\section*{The slowly varying amplitude in the gerade--ungerade splitting of H$_2^+$}

\paragraph{Statement.}
A nonrelativistic electron moves around fixed protons $A$, $B$ a distance $R$ apart. Units are atomic, and expansions are asymptotic for $R\to\infty$. From the two lowest states, real and normalized, form the state localized on $A$,
\begin{equation}
\phi=(\psi_g+\psi_u)/\sqrt2=\pi^{-1/2}e^{-r_A}\chi .
\end{equation}
The assumption examined is that $\chi$ varies so slowly that its Laplacian can be dropped. It gives $c=-1$ in
\begin{equation}\label{split}
\Delta=E_u-E_g=\frac4e\,Re^{-R}\Bigl[1+\frac cR+O(R^{-2})\Bigr].
\end{equation}
Restoring the Laplacian multiplies $\Delta$ by $1+3/(2R)$ to first order, so that $c=1/2$.

\paragraph{Where the assumption enters.}
Put $\xi=(r_A+r_B)/R$ and $\eta=(r_A-r_B)/R$, with $z$ directed from $A$ to $B$. In the half-space $\eta<0$ the integral of $\psi_g\psi_u$ is $1/2$, up to exponentially small terms. Green's theorem there gives the median-plane flux
\begin{equation}\label{flux}
\Delta=-2\int\phi\,\partial_z\phi\,dS=-2\pi R\int_1^\infty(\phi\,\partial_\eta\phi)_{\eta=0}\,d\xi .
\end{equation}
Perturbation theory in $-1/r_B$ gives both states the electronic energy $E=-1/2-1/R+O(R^{-4})$. Up to terms of order $R^{-3}$, Schr\"odinger's equation becomes
\begin{equation}\label{amp}
D\chi+\Bigl[\frac{\xi^2-\eta^2}{2}-\xi-\eta\Bigr]\chi=\frac1R\,L\chi ,
\end{equation}
where
\begin{equation}
D=(\xi^2-1)\partial_\xi+(1-\eta^2)\partial_\eta,\qquad
L=\partial_\xi(\xi^2-1)\partial_\xi+\partial_\eta(1-\eta^2)\partial_\eta .
\end{equation}
The assumption discards $L\chi$. Since $D$ differentiates along rays from $A$, the condition $\chi=1$ at $A$, where $(\xi,\eta)=(1,-1)$, fixes the solution:
\begin{equation}
\chi_0=\frac{\xi+1}{1-\eta}\,e^{-(\xi+\eta)/2}.
\end{equation}
Equation~\eqref{flux} then yields
\begin{equation}
\Delta_0=\frac4e\,Re^{-R}\,\frac{R-1}{R+1}\Bigl[1+\frac1{R+1}+\frac1{2(R+1)^2}\Bigr],
\end{equation}
whose expansion has $c=-1$.

\paragraph{First correction.}
Insert $\chi=\chi_0(1+h/R+\dots)$ in \eqref{amp}:
\begin{equation}
Dh=\frac{L\chi_0}{\chi_0}=2+\eta-\xi+\frac{(\xi-1)^3}{4(\xi+1)}+\frac{(1+\eta)^3}{4(1-\eta)} .
\end{equation}
This separates, and the solution vanishing at $A$ is
\begin{equation}
h=\frac{\xi+\eta}{4}+\frac1{1-\eta}-\frac1{\xi+1}-2\ln\frac{\xi+1}{2}.
\end{equation}
At fixed $r_A$ and polar angle $\theta$ about $A$, the leading term of $\chi-1$ is $(r_A+r_A^2/2)\cos\theta/R^2$. Its angular average vanishes, so $\phi$ stays normalized through this order. Its product with the dipole potential $-r_A\cos\theta/R^2$, averaged over the $1s$ density, gives the energy term $-9/(4R^4)$.

The flux integrand is concentrated at $\xi-1=O(1/R)$, where $h=3/4+O(1/R)$, and $\partial_\eta h$ contributes at relative order $R^{-2}$. The flux is quadratic in $\chi$, so
\begin{equation}
\Delta=\Delta_0\Bigl[1+\frac{3}{2R}+O(R^{-2})\Bigr],
\end{equation}
which proves $c=1/2$.

The curves for $\Delta_0$ and $\Delta_0[1+3/(2R)]$, divided by $(4/e)Re^{-R}$ and plotted against $1/R$, leave their common limit $1$ in opposite directions. Their initial slopes are $c=-1$ and $c=1/2$, so dropping the Laplacian keeps the leading term but gives its first correction the wrong sign. The bending away from the tangents $1+c/R$ starts at order $R^{-2}$, which the first correction does not determine.

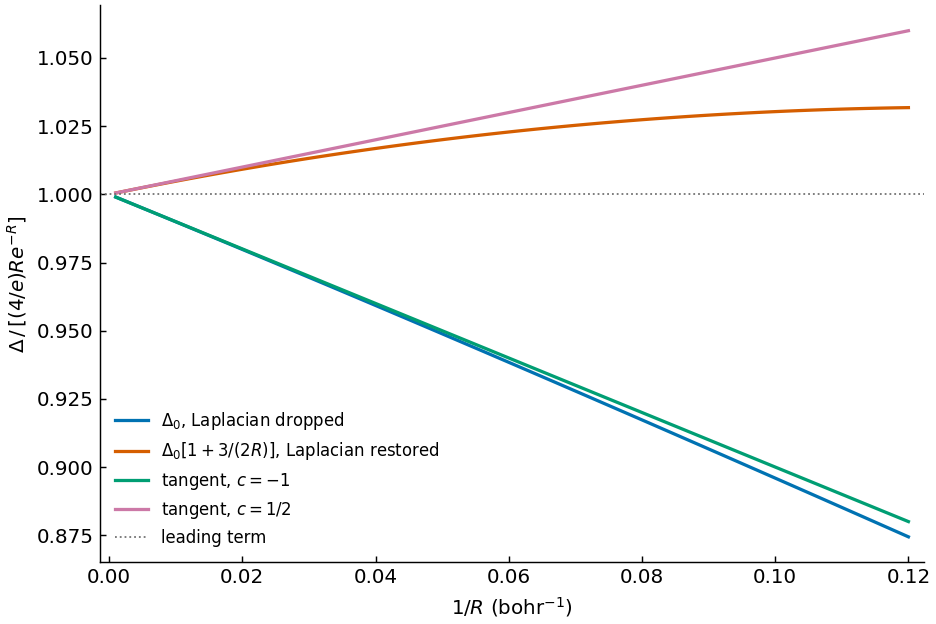

\paragraph{Size in H + H$^+$ charge transfer.}
Take straight paths $R^2=b^2+v^2t^2$, with impact parameter $b$ and speed $v$, and let the two states evolve adiabatically. The transfer probability is $\sin^2\Phi$. With the bracket in \eqref{split} cut after $c/R$, the substitution $vt=b\sinh u$ gives, in modified Bessel functions,
\begin{equation}
\Phi=\frac12\int_{-\infty}^{\infty}\Delta\,dt=\frac{4}{ev}\bigl[b^2K_0(b)+(1+c)\,bK_1(b)\bigr].
\end{equation}
Model $\sin^2\Phi$ as $1/2$ inside and zero outside the largest radius $b_*$ at which $\Phi$ equals an assumed cutoff of 0.3. The cross section is then $\sigma=\pi b_*^2/2$. At large $b$ the correction raises $\ln\Phi$ by $3/(2b)$, while $d\ln\Phi/db\to-1$. Hence, to leading order,
\begin{equation}\label{shift}
\delta b_*=\frac{3}{2b_*},\qquad \frac{\delta\sigma}{\sigma}=\frac{3}{b_*^2}.
\end{equation}

At a centre-of-mass energy of 1 eV and reduced mass $m_p/2$, the speed is 19.6 km/s. For $c=-1$ the model gives $b_*=9.97$ bohr, where the term $3/(2R)$ raises the splitting by 15\%. For $c=1/2$ it gives $b_*=10.14$ bohr. The model cross section grows from 43.7 to 45.2~\AA$^2$, by 3.4\%; the leading-order formula \eqref{shift} gives 3.0\%.